# The on-resistance limit of a GaN superjunction, inferred from five diodes

## Data and question

I have five vertical superjunction diodes that differ in their doping. Each consists of alternating n and p pillars of width $w=$ 3 µm and length $L=$ 25 µm, with donor and acceptor densities both equal to $N$. The breakdown voltages $V_i$ and area-specific on-resistances $R_i$ below are made for this exercise and rounded as readings are.

| Diode | $N_i$ (cm⁻³) | $V_i$ (kV) | $R_i$ (mΩ cm²) |
|---|---|---|---|
| 1 | 2.0 × 10¹⁶ | 7.00 | 1.87 |
| 2 | 3.5 × 10¹⁶ | 6.35 | 1.16 |
| 3 | 5.0 × 10¹⁶ | 5.61 | 0.86 |
| 4 | 6.5 × 10¹⁶ | 4.79 | 0.66 |
| 5 | 8.0 × 10¹⁶ | 4.16 | 0.59 |

The readings have independent errors with standard deviations $\sigma_V=$ 0.05 kV and $\sigma_R=$ 0.02 mΩ cm². The doping scale, the width and the length have calibration errors of 5 %, 3 % and 2 %, independent of one another but common to all five diodes. Every error I quote is one standard deviation.

I want the critical field $E_c$, the electron mobility $\mu$ and the series resistance $R_s$. From them I want the lowest specific resistance that pillars of the same true width as these diodes can have at a blocking voltage $V_t=$ 5 kV, together with its error.

## Premises

1. The array is periodic in $x$, uniform in the third direction, and lies between equipotential planes at $y=\pm L/2$. An n pillar occupies $|x|<w/2$. The p-side plane, $y=-L/2$, is at potential zero and the n-side plane is at $V$, the whole potential drop.
2. At breakdown the pillars are fully depleted, with charge density $\pm qN$, where $q$ is the elementary charge.
3. The permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ is isotropic. For $\varepsilon_r$ I use the static value of GaN along the c axis, 10.4 (compiled value, Ioffe Institute), with an assumed independent uncertainty of 3 %.
4. Breakdown occurs when the largest field magnitude in the pillars reaches $E_c$, which does not depend on $N$ or $L$.
5. In the on state, electrons of density $N$ carry the current through the full width of the n pillars, and the p pillars carry none. Both $\mu$ and $R_s$ are independent of $N$.

What I infer belongs to this model and these made data, and is no statement about GaN as a material.

Half of the area conducts, so

$$R=R_s+R_p,\qquad R_p=\frac{2L}{q\mu N}. \tag{1}$$

I define a vertical and a lateral field scale, $E_v=V/L$ and $E_0=qNw/(2\varepsilon)$. Eliminating $L$ and $N$ from (1) gives

$$R_p=\frac{wV}{\mu\varepsilon E_vE_0}. \tag{2}$$

At fixed $w$ and $V$, the lowest resistance therefore belongs to the largest product $E_vE_0$ that the field bound allows.

## Where the field peaks

The charge density is a square wave,

$$\rho(x)=\frac{4qN}{\pi}\sum_{m\ \mathrm{odd}}\frac{s_m}{m}\cos\frac{m\pi x}{w},\qquad s_m=(-1)^{(m-1)/2},$$

with $m$ positive. I solve $\nabla^2\phi=-\rho/\varepsilon$ term by term and impose the two plane potentials. With $\Lambda=\pi L/(2w)$,

$$\phi=V\left(\frac yL+\frac12\right)+\frac{8E_0w}{\pi^3}\sum_{m\ \mathrm{odd}}\frac{s_m}{m^3}\cos\frac{m\pi x}{w}\left[1-\frac{\cosh(m\pi y/w)}{\cosh m\Lambda}\right]. \tag{3}$$

Since $\phi(x+w,-y)=V-\phi(x,y)$, the p pillar repeats the field magnitudes of the n pillar, and I need examine just the latter. Within it $\rho$ is constant, so each field component is harmonic and $\nabla^2|\mathbf E|^2=2|\nabla E_x|^2+2|\nabla E_y|^2\ge0$. By the maximum principle, $|\mathbf E|$ is largest on the pillar's boundary, which consists of two junction walls and two end faces.

**Junction walls.** At $x=\pm w/2$ every cosine vanishes, so $\partial_y\phi=E_v$. The lateral component is

$$|\partial_x\phi|=\frac{8E_0}{\pi^2}\sum_{m\ \mathrm{odd}}\frac1{m^2}\left[1-\frac{\cosh(m\pi y/w)}{\cosh m\Lambda}\right].$$

It peaks at mid-height, $y=0$. The sum of $1/m^2$ over odd $m$ is $\pi^2/8$, so the peak falls short of $E_0$ by at most $E_0\operatorname{sech}\Lambda$.

**End faces.** At $y=\mp L/2$ the lateral component vanishes. With $\theta=\pi x/w$,

$$\partial_y\phi=E_v\pm\frac{8E_0}{\pi^2}\sum_{m\ \mathrm{odd}}\frac{s_m}{m^2}\cos m\theta\,\tanh m\Lambda .$$

Replacing each $\tanh m\Lambda$ by 1 changes this by at most $E_0(1-\tanh\Lambda)$, which is less than $E_0\operatorname{sech}\Lambda$. For my diodes $\operatorname{sech}\Lambda=$ 4.1 × 10⁻⁶, and from here on I use the long-pillar limit $\Lambda\to\infty$.

In that limit the sum has the $\theta$-derivative $-\operatorname{Im}\arctan e^{i\theta}=-\tfrac12\operatorname{artanh}(\sin\theta)$. It therefore falls monotonically from the pillar centre to zero at the wall. At the centre it equals Catalan's constant, $G=\sum s_m/m^2=$ 0.9160.

The peak magnitudes on the junction wall and on the end face are thus

$$E_J=\sqrt{E_v^2+E_0^2},\qquad E_{\rm end}=E_v+\kappa E_0,\qquad \kappa=\frac{8G}{\pi^2}, \tag{4}$$

with $\kappa=$ 0.7425.

**Full depletion.** At the centre of the n-side face, $\partial_y\phi=E_v-\kappa E_0$. If this is negative, the potential just inside the pillar exceeds $V$ and forms a well that holds electrons. If it is not, the harmonic function $\partial_y\phi$ is non-negative on the whole boundary, hence throughout the pillar, and there is no well. I therefore take premise 2 to mean

$$E_v\ge\kappa E_0. \tag{5}$$

Under this condition

$$E_{\rm end}^2-E_J^2=E_0\left[2\kappa E_v-(1-\kappa^2)E_0\right]\ge(3\kappa^2-1)E_0^2>0,$$

so a fully depleted pillar reaches $E_c$ first on an end face.

## The resistance limit

Bounding the junction field by itself, $E_v^2+E_0^2\le E_c^2$, gives $E_vE_0\le E_c^2/2$, with equality at $E_v=E_0=E_c/\sqrt2$. By (2),

$$R_p\ge R_J=\frac{2wV}{\mu\varepsilon E_c^2}. \tag{6}$$

This is a lower bound for every design in the model. The design that attains it, however, has an end field of $(1+\kappa)E_c/\sqrt2$, or 1.23 times $E_c$, and so violates premise 4.

Bounding the field everywhere requires $E_v+\kappa E_0\le E_c$. The inequality of arithmetic and geometric means then gives $E_vE_0\le E_c^2/(4\kappa)$, with equality at $E_v=\kappa E_0=E_c/2$. That point satisfies (5) as an equality, so the lowest resistance of fully depleted pillars between equipotential planes is

$$R_{\min}=\frac{4\kappa wV}{\mu\varepsilon E_c^2}=2\kappa R_J, \tag{7}$$

with the coefficient $4\kappa=$ 2.97. It is reached at

$$L^*=\frac{2V}{E_c},\qquad N^*=\frac{\varepsilon E_c}{\kappa qw}. \tag{8}$$

## Inverting the breakdown voltages

I evaluate (4) for each diode at its breakdown voltage. All fields in the table are in MV/cm.

| Diode | $E_v$ | $E_0$ | $E_J$ | $E_{\rm end}$ |
|---|---|---|---|---|
| 1 | 2.80 | 0.52 | 2.85 | 3.19 |
| 2 | 2.54 | 0.91 | 2.70 | 3.22 |
| 3 | 2.24 | 1.30 | 2.60 | 3.21 |
| 4 | 1.92 | 1.70 | 2.56 | 3.18 |
| 5 | 1.66 | 2.09 | 2.67 | 3.21 |

Condition (5) is tightest for diode 5, where $\kappa E_0=$ 1.55 MV/cm is still below $E_v$. It therefore holds for all five.

The reading error of $E_{\rm end}$ is $\sigma_V/L=$ 0.02 MV/cm. About its mean, that column gives $\chi^2=$ 3.6 for 4 degrees of freedom, where $\chi^2$ is the sum of squared residuals divided by the reading variance. The data are thus consistent with breakdown at a fixed end field.

The $E_J$ column spreads over 14 times $\sigma_V/L$, and no common rescaling of $N$, $w$, $L$ or $\varepsilon$ makes it constant. A constant $E_J$ would make $V_i^2$ a straight line in $(N_i/\bar N)^2$, where a bar denotes the mean over the five diodes. Using $2V_i\sigma_V$ as the error of $V_i^2$, I find that $V_i^2$ falls with a slope of magnitude 26.3 ± 2.9 kV² between diodes 1 and 2, but 6.5 ± 0.7 kV² between diodes 4 and 5.

The five end fields have equal reading errors, so their mean is the least-squares estimate:

$$E_c=\frac{\bar V}{L}+\frac{\kappa q\bar Nw}{2\varepsilon}. \tag{9}$$

This gives $E_c=$ 3.20 MV/cm.

The five breakdown voltages, plotted against doping, follow the straight line $V=L(E_c-\kappa E_0)$ of a fixed end field, whereas a junction field fixed at its mean, 2.67 MV/cm, gives an arc that passes below diode 1 and above diodes 3 and 4. Both curves come from (4) with $w=$ 3 µm and $L=$ 25 µm. Diode 5 lies just short of the optimal doping $N^*$ of (8), beyond which the straight line violates the depletion condition (5).

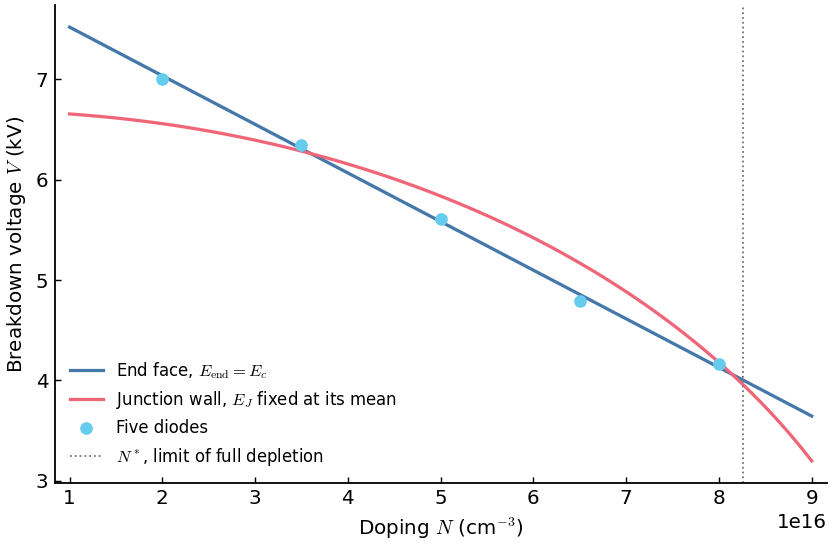

## Inverting the resistances

With $z_i=\bar N/N_i$, equation (1) becomes the straight line $R_i=R_s+rz_i$, where $r=2L/(q\mu\bar N)$ is the pillar resistance at the mean doping. Writing $S=\sum_i(z_i-\bar z)^2$, least squares gives

$$r=\frac1S\sum_i(z_i-\bar z)R_i,\qquad R_s=\bar R-r\bar z,\qquad \mu=\frac{2L}{q\bar Nr}. \tag{10}$$

Both $r$ and $\bar R$ are linear in the independent readings, and they are uncorrelated because the weights $z_i-\bar z$ sum to zero. Hence

$$\sigma_r=\frac{\sigma_R}{\sqrt S},\qquad \sigma_{R_s}=\sigma_R\sqrt{\frac15+\frac{\bar z^2}{S}}.$$

I obtain $r=$ 0.689 ± 0.013 mΩ cm² and $R_s=$ 0.157 ± 0.019 mΩ cm², with $\chi^2=$ 3.4 for 3 degrees of freedom. The mobility is $\mu=$ 906 cm²/(V s).

At $V=V_t$, equations (7) and (8) now give $R_{\min}=$ 0.521 mΩ cm², for $L^*=$ 31.2 µm and $N^*=$ 8.26 × 10¹⁶ cm⁻³. These pillars are longer than those of the five diodes, so the bound on the long-pillar error carries over.

## How the errors carry through

I write $\delta X$ for the relative error of $X$ and work to first order. Here $\delta N$ is the common error of the doping scale. It cancels in $z_i$, so $r$ and $R_s$ carry no calibration error. The mean voltage has the standard deviation $\sigma_V/\sqrt5$.

Let $f$ be the share of $E_c$ that the pillar charge supplies in (9):

$$f=\frac{\kappa q\bar Nw}{2\varepsilon E_c}.$$

For these data $f=$ 0.303. Differentiating (9) and (10) gives

$$\delta E_c=(1-f)(\delta\bar V-\delta L)+f(\delta N+\delta w-\delta\varepsilon),$$

$$\delta\mu=\delta L-\delta N-\delta r.$$

The errors on the right are independent, so I add them in quadrature and find 2.4 % for $E_c$ and 5.7 % for $\mu$.

The errors of $E_c$ and $\mu$ are correlated, since both contain $\delta N$ and $\delta L$. The width in (7) is that of the diodes, so it has the same error $\delta w$ that enters $E_c$. I therefore substitute $\delta E_c$ and $\delta\mu$ into $\delta R_{\min}=\delta w-\delta\varepsilon-\delta\mu-2\,\delta E_c$ before squaring:

$$\delta R_{\min}=\delta r-2(1-f)\,\delta\bar V+(1-2f)(\delta N+\delta w+\delta L-\delta\varepsilon). \tag{11}$$

| Source | Relative error (%) | Magnitude of coefficient | Contribution (%) |
|---|---|---|---|
| Resistance slope $r$ | 1.92 | 1 | 1.92 |
| Mean voltage $\bar V$ | 0.40 | 1.39 | 0.56 |
| $N$, $w$, $L$, $\varepsilon$ combined | 6.86 | 0.39 | 2.71 |

The total is 3.4 %. Treating $w$, $\varepsilon$, $\mu$ and $E_c$ in (7) as independent would give 8.6 %, more than twice as much.

To see why the four calibrations share one coefficient, I insert (9) and (10) into (7):

$$R_{\min}=4f(1-f)\,r\,\frac{V_t}{\bar V},\qquad \frac{f}{1-f}=\frac{\kappa q\bar NwL}{2\varepsilon\bar V}.$$

They enter through the single combination $\bar NwL/\varepsilon$, which fixes $f$. The factor $f(1-f)$ is stationary at $f=1/2$, the share of the optimal design. A diode near that optimum thus determines the limit with little sensitivity to the calibrations.

## Using the diode nearest the optimum

The calibrations make the largest contribution in the table, so I repeat the estimate with $E_c$ taken from diode 5 by itself, keeping $\mu$ from (10). Equation (11) then holds with $\bar V$ replaced by $V_5$ and $f$ by that diode's share, $f_5=\kappa E_0/E_{\rm end}=$ 0.482.

The voltage contribution rises to 1.24 %, while the calibration contribution falls to 0.24 %. The total for $R_{\min}$ drops to 2.3 %. The error of $E_c$ itself would rise to 3.4 %, so I keep the five-diode mean for $E_c$ and use diode 5 for the limit.

The inferred parameters are $E_c=$ 3.20 ± 0.08 MV/cm, $\mu=$ 906 ± 52 cm²/(V s) and $R_s=$ 0.157 ± 0.019 mΩ cm². For pillars of the same true width as these diodes (nominally 3 µm) at 5 kV, with $R_s$ excluded, the junction bound (6) is $R_J=$ 0.348 ± 0.008 mΩ cm². The lowest resistance that fully depleted pillars reach with the field bounded everywhere is $R_{\min}=$ 0.517 ± 0.012 mΩ cm².